# Hydrostatic strain in a buried dot: comments in the margin

**The result.** A dot $D$ of any shape sits coherently in an infinite, elastically isotropic matrix with the same elastic constants. Its misfit is $\varepsilon_0=(a_{\rm dot}-a_{\rm matrix})/a_{\rm matrix}$, and $\nu$ is Poisson's ratio. Then

$$\mathrm{Tr}\,\varepsilon=-\frac{2(1-2\nu)}{1-\nu}\,\varepsilon_0\ \text{ inside},\qquad \mathrm{Tr}\,\varepsilon=0\ \text{ outside}.\tag{1}$$

**Comment 1: which strain is meant.** Two strains occur. Let $\mathbf u$ be the displacement from the sites of the unstrained matrix lattice, continued through the dot. The total strain is $e_{ij}=\tfrac12(\partial_iu_j+\partial_ju_i)$. The dot's own relaxed lattice already has $e_{ij}=\varepsilon_0\delta_{ij}$, so the elastic strain, measured from the relaxed lattice of the material at each point, is

$$\varepsilon_{ij}=e_{ij}-\varepsilon_0\,\chi\,\delta_{ij},\tag{2}$$

with $\chi=1$ inside and $\chi=0$ outside. Stress and band-edge shifts follow from $\varepsilon_{ij}$. Tension is positive. Strains are kept to first order, and at this order it makes no difference which of the two lattice constants divides the misfit.

**Comment 2: the premises in full.** Hooke's law with Lamé constants $\lambda$ and $\mu$ holds everywhere:

$$\sigma_{ij}=\lambda\,\delta_{ij}\,\mathrm{Tr}\,\varepsilon+2\mu\,\varepsilon_{ij},\qquad \mu>0,\quad 3\lambda+2\mu>0.$$

There are no body forces, so $\partial_j\sigma_{ij}=0$ on either side of the interface $S$. Coherence makes $\mathbf u$ continuous across $S$, and force balance makes the traction $\sigma_{ij}n_j$ continuous. The dot is bounded, and $S$ is smooth or a polyhedron. Far away $\mathbf u$ falls as $r^{-2}$ and its gradient as $r^{-3}$, or faster. At edges and corners the strain may grow at most logarithmically.

**Comment 3: a trial field that is in equilibrium on both sides.** Take $\mathbf u=\nabla\phi$ with the Newtonian potential of a uniform density in the dot,

$$\phi(\mathbf r)=-\frac{q}{4\pi}\int_D\frac{d^3r'}{|\mathbf r-\mathbf r'|},\qquad \nabla^2\phi=q\,\chi.\tag{3}$$

The constant $q$ is still free. On either side of $S$, where $\chi$ is constant, the divergence of the stress is

$$\partial_j\sigma_{ij}=(\lambda+\mu)\,\partial_i(\nabla\!\cdot\!\mathbf u)+\mu\nabla^2u_i=(\lambda+2\mu)\,\partial_i\nabla^2\phi=0,$$

because $\nabla^2\phi$ is constant there. The gradient of the potential of a bounded density is continuous, so $\mathbf u$ is continuous too. The potential falls as $1/r$, which gives the required decay of $\mathbf u$ and its gradient. What remains is the traction.

**Comment 4: the traction fixes $q$.** Write $[f]$ for the inside value minus the outside value at a smooth point of $S$, with unit normal $\mathbf n$. Since $\partial_i\phi$ is continuous, its derivatives along the surface do not jump, and hence $[\partial_j\partial_i\phi]=c_in_j$. The left side is symmetric in $i$ and $j$, so $c_i=c\,n_i$. The trace gives $c=[\nabla^2\phi]=q$. Thus

$$[e_{ij}]=q\,n_in_j.$$

With (2), the jump of the traction is

$$[\sigma_{ij}n_j]=\big\{\lambda(q-3\varepsilon_0)+2\mu(q-\varepsilon_0)\big\}\,n_i.$$

The bracket contains neither the position on $S$ nor the direction of $\mathbf n$. One number $q$ therefore balances the whole surface, whatever its shape:

$$q=\frac{3\lambda+2\mu}{\lambda+2\mu}\,\varepsilon_0=\frac{1+\nu}{1-\nu}\,\varepsilon_0.\tag{4}$$

The second form uses $\lambda=2\mu\nu/(1-2\nu)$. This is where equal elastic constants enter: with them, the jump of the stress follows from the jump of the strain alone.

**Comment 5: the trace.** Inside, $\mathrm{Tr}\,e=\nabla^2\phi=q$. The elastic trace is therefore

$$\mathrm{Tr}\,\varepsilon=q-3\varepsilon_0=\frac{(1+\nu)-3(1-\nu)}{1-\nu}\,\varepsilon_0=-\frac{2(1-2\nu)}{1-\nu}\,\varepsilon_0.$$

Outside, $\mathrm{Tr}\,\varepsilon=\nabla^2\phi=0$. This is (1). A matrix held rigid would have $\mathbf u=0$ and give $-3\varepsilon_0$ inside; the term $q$ is the dilation that the yielding matrix allows.

**Comment 6: no other solution.** A trial field that works still has to be shown to be the solution. Let $\mathbf w$ be the difference of two solutions. The misfit cancels, so $\mathbf w$ has strain $e^w_{ij}$ and stress $\tau_{ij}=\lambda\delta_{ij}\mathrm{Tr}\,e^w+2\mu e^w_{ij}$ on both sides. Integrate over a large ball of radius $\varrho$. The contributions from the two sides of $S$ cancel by continuity, and

$$\int\tau_{ij}e^w_{ij}\,dV=\oint w_i\tau_{ij}n_j\,dS=O(\varrho^{2}\varrho^{-2}\varrho^{-3})\to0.$$

Edges and corners can be cut out by thin tubes and small balls, whose surface terms vanish because their area shrinks faster than a logarithm grows. With $e'_{ij}$ the traceless part of $e^w_{ij}$, the integrand is

$$\left(\lambda+\tfrac23\mu\right)(\mathrm{Tr}\,e^w)^2+2\mu\,e'_{ij}e'_{ij}\ge0.$$

It must vanish everywhere, so $e^w_{ij}=0$ and $\mathbf w$ is a rigid motion. The decay at infinity leaves $\mathbf w=0$.

**Comment 7: shape independence as a solid angle.** Differentiate (3), move the derivative to $\mathbf r'$ and apply the divergence theorem. A small ball cut out around $\mathbf r'=\mathbf r$ contributes nothing in the limit, since its area shrinks faster than $1/|\mathbf r'-\mathbf r|$ grows. A second differentiation gives, for $\mathbf r$ off the surface and $\boldsymbol\rho=\mathbf r'-\mathbf r$,

$$e_{ij}(\mathbf r)=\frac{q}{4\pi}\oint_S\frac{n'_i\,\rho_j}{\rho^3}\,dS'.\tag{5}$$

The trace contains $\mathbf n'\!\cdot\!\boldsymbol\rho\,dS'/\rho^3$, the signed solid angle of a surface element seen from $\mathbf r$. The total is $4\pi$ from any interior point and zero from any exterior point. The separate components weight the faces differently, so they do depend on shape.

For a box with edges $L,L,H$ along $x,y,z$, let $\Omega_x$ and $\Omega_z$ be the solid angles of one $x$ face and one $z$ face seen from the centre. Equation (5) gives there

$$e_{xx}=e_{yy}=\frac{q\,\Omega_x}{2\pi},\qquad e_{zz}=\frac{q\,\Omega_z}{2\pi},$$

$$\Omega_x=4\arctan\frac{H}{\sqrt{2L^2+H^2}},\qquad \Omega_z=4\arctan\frac{L^2}{H\sqrt{2L^2+H^2}}.$$

The off-diagonal components vanish at the centre by reflection symmetry.

**Comment 8: a check with a flat dot.** As $L/H\to\infty$, $\Omega_z\to2\pi$ and $\Omega_x\to0$. The elastic strains at the centre become $\varepsilon_{xx}=\varepsilon_{yy}=-\varepsilon_0$ and $\varepsilon_{zz}=q-\varepsilon_0=2\nu\varepsilon_0/(1-\nu)$. These are the strains of a coherent film: the plane is clamped to the matrix, and the condition $\sigma_{zz}=0$ reads $\lambda(-2\varepsilon_0+\varepsilon_{zz})+2\mu\varepsilon_{zz}=0$, which has the same solution. The sum of the three strains is again (1).

**Comment 9: the sphere, inside and outside.** For radius $R$, integrate $\nabla\!\cdot\!\mathbf u=q\chi$ over a concentric ball. By symmetry $\mathbf u$ is radial, so

$$u_r=\frac{q\,r}{3}\ (r<R),\qquad u_r=\frac{q\,R^3}{3r^2}\ (r>R).$$

Inside, all three normal elastic strains equal $q/3-\varepsilon_0=\tfrac13\mathrm{Tr}\,\varepsilon$ and there is no shear. Outside,

$$\varepsilon_{rr}=-\frac{2q}{3}\left(\frac Rr\right)^3,\qquad \varepsilon_{\theta\theta}=\varepsilon_{\varphi\varphi}=\frac q3\left(\frac Rr\right)^3.$$

Their sum is zero: the matrix is sheared, with no change of volume to first order.

**Comment 10: which band edge shifts by $a\,\mathrm{Tr}\,\varepsilon$.** Assume that the local band edge responds linearly to the local elastic strain. In a cubic crystal, take the complete set of states that symmetry makes degenerate at zero strain. Their mean shift is a linear form $\sum_{ij}D_{ij}\varepsilon_{ij}$ that no operation of the cubic group changes. Twofold rotations about the cube axes reverse the signs of off-diagonal strains, so the off-diagonal $D_{ij}$ vanish. Threefold rotations permute the axes, so the diagonal ones are equal. The mean shift is therefore $a\,\mathrm{Tr}\,\varepsilon$.

For a conduction edge at $\Gamma$ that is nondegenerate apart from spin, the mean is the shift itself:

$$\Delta E_c=a_c\,\mathrm{Tr}\,\varepsilon.\tag{6}$$

A single valley on a $\langle111\rangle$ axis $\mathbf m$ shifts by $\Xi_d\mathrm{Tr}\,\varepsilon+\Xi_u\,m_i\varepsilon_{ij}m_j$, which can include shear. Averaging over the four axes leaves $(\Xi_d+\tfrac13\Xi_u)\mathrm{Tr}\,\varepsilon$.

**Comment 11: what this does to the confining potential.** Let $V_0$ be the $\Gamma$ edge of the unstrained dot material measured from that of the unstrained matrix. Equations (1) and (6) turn it into

$$V(\mathbf r)=\left(V_0+a_c\,\mathrm{Tr}\,\varepsilon\right)\chi(\mathbf r),$$

where the trace has its interior value. Strain changes the height of the step and leaves the potential flat on both sides. Two dots of the same material in the same matrix have the same step, whatever their shapes.

**Comment 12: numbers for Ge in Si.** The misfit is 4.2 percent. The model needs one isotropic medium, and here it is given the stiffness of Si averaged over all orientations. Such an average preserves the two rotational invariants $C_{iijj}$ and $C_{ijij}$, which leads to

$$\lambda=\frac{C_{11}+4C_{12}-2C_{44}}5,\qquad \mu=\frac{C_{11}-C_{12}+3C_{44}}5,\qquad \nu=\frac{\lambda}{2(\lambda+\mu)}.$$

The compiled values $C_{11}=$ 165.64 GPa, $C_{12}=$ 63.94 GPa and $C_{44}=$ 79.51 GPa (Oses 2018) give $\nu=$ 0.218. From (4), $q=$ 6.54 percent. Compare a sphere with a box of assumed edges $L=$ 20 nm and $H=$ 5 nm:

| Elastic strain at the centre, in percent | Sphere | Box |
|---|---|---|
| $\varepsilon_{xx}=\varepsilon_{yy}$ | −2.02 | −3.48 |
| $\varepsilon_{zz}$ | −2.02 | 0.903 |
| $\mathrm{Tr}\,\varepsilon$ | −6.06 | −6.06 |

At its centre the box is compressed in the plane and stretched along $z$, while the sphere is compressed equally along all axes; the traces agree. In the matrix around the sphere, at $r=2R$, the radial strain is −0.545 percent.

The elastic strain at the centre of the box is plotted against its height $H$, with $L=$ 20 nm, the misfit of 4.2 percent and the averaged stiffness of Si held fixed. As the box grows taller, $\varepsilon_{zz}$ falls and the two in-plane strains rise, and they meet at the cube, $H=L$. Their sum $\mathrm{Tr}\,\varepsilon$ stays at −6.06 percent throughout.

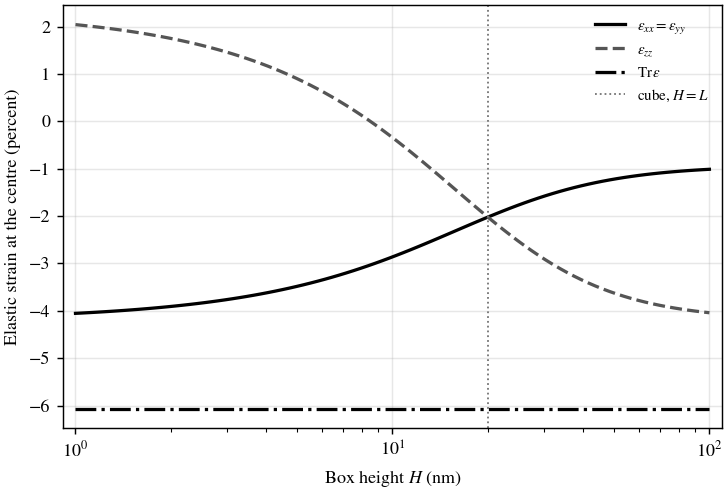

If the common medium is instead given the averaged stiffness of Ge, from $C_{11}=$ 129 GPa, $C_{12}=$ 48 GPa and $C_{44}=$ 67 GPa (Råsander 2015), the trace becomes −6.31 percent.

For a $\Gamma$ conduction edge with an assumed deformation potential $a_c=$ −8 eV, the medium with Si stiffness gives

$\Delta E_c=a_c\,\mathrm{Tr}\,\varepsilon=$ 0.485 eV.

The compressed dot's edge moves up by this amount in the model, for the sphere and the box alike.